# Mean source order and the decay of the truncation bound

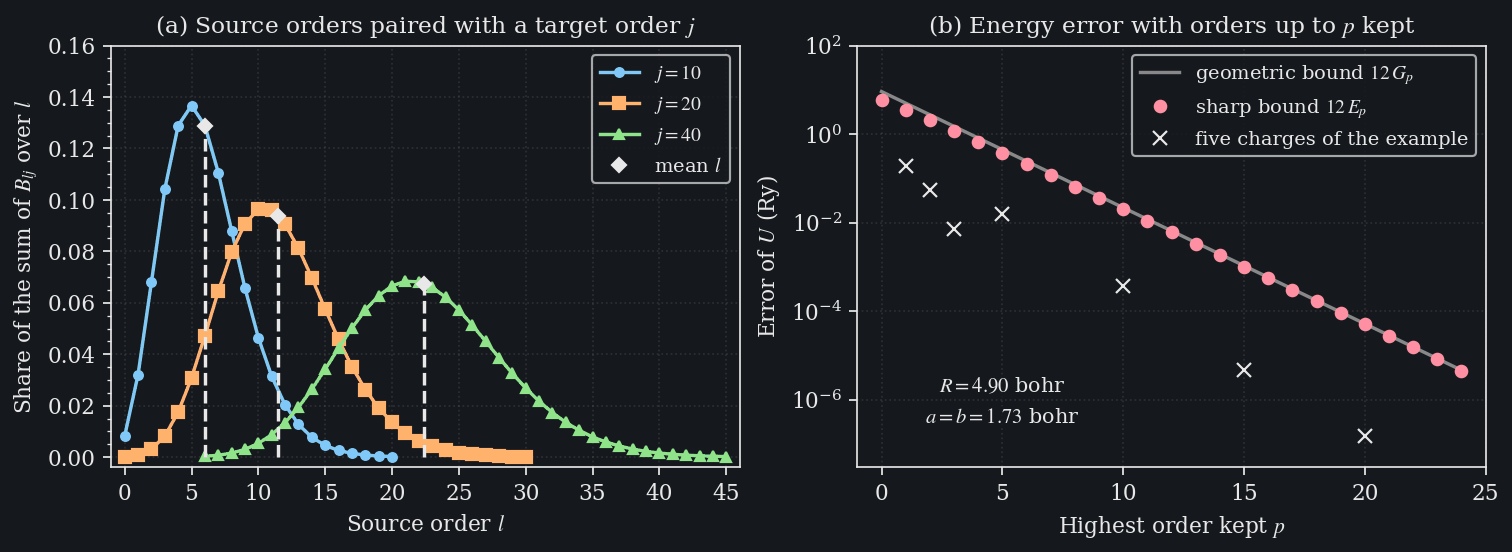

We are translating a multipole expansion into a local one. The sources lie within $a$ of one centre and the targets within $b$ of another, a distance $R$ away. For a unit source and a unit target, the largest possible contribution from source order $l$ and target order $j$ is

$$B_{lj}=\binom{l+j}{l}\frac{a^l b^j}{R^{l+j+1}}.$$

Start on the left. Each curve fixes $j$ and shows how its total is shared among the source orders. Follow the dashed lines from the white diamonds down to the axis. Take the blue foot and the green foot, subtract, and divide by the 30 target orders between them. Keep that number: it is how far the mean source order moves when $j$ rises by one.

Now the right-hand panel, where the axis is an energy error in rydberg. Follow the grey line from end to end. It drops about 6.3 decades in 24 orders, so each further order multiplies the bound by $10^{-6.3/24}\approx0.55$.

Compare that with the number you kept. One is a displacement along an axis of integers, the other a damping factor for an energy, and they agree.

The link is the sum over all source orders,

$$S_j=\sum_l B_{lj}=\frac{b^j}{(R-a)^{j+1}}.$$

Raise $j$ by one and $S_j$ is multiplied by $b/(R-a)$. Discarding every target order above $p$ therefore leaves a geometric tail with that ratio. The discarded source orders give the same tail here, because $a=b$.

The mean comes from the same $S_j$. Each term carries $a^l$, so a logarithmic derivative brings down $l$:

$$\langle l\rangle_j=a\,\frac{\partial\ln S_j}{\partial a}=(j+1)\frac{a}{R-a}.$$

The diamonds thus measure how sensitive the sum is to the source radius, while the grey line measures how fast it decays with order. With equal radii, both give $a/(R-a)$.

The left panel also explains why the pink points close in on the grey line. The grey bound counts twice the terms in which both orders exceed $p$. But look at the green curve beyond $l=40$: hardly any weight is left there. High target orders are paired mostly with source orders about half as large, so the doubly counted part becomes relatively small.

The white crosses follow no such single rate. They are signed sums for five particular charges, and from $p=3$ to $p=5$ the error even rises.

Finally, halve $b$ and leave $a$ and $R$ alone. The left panel does not change at all, since $b^j$ cancels from every share. The bound now has two unequal tails, and the slower one has ratio $a/(R-b)\approx0.43$. The diamonds still advance by 0.55 per order; the error bound no longer follows them.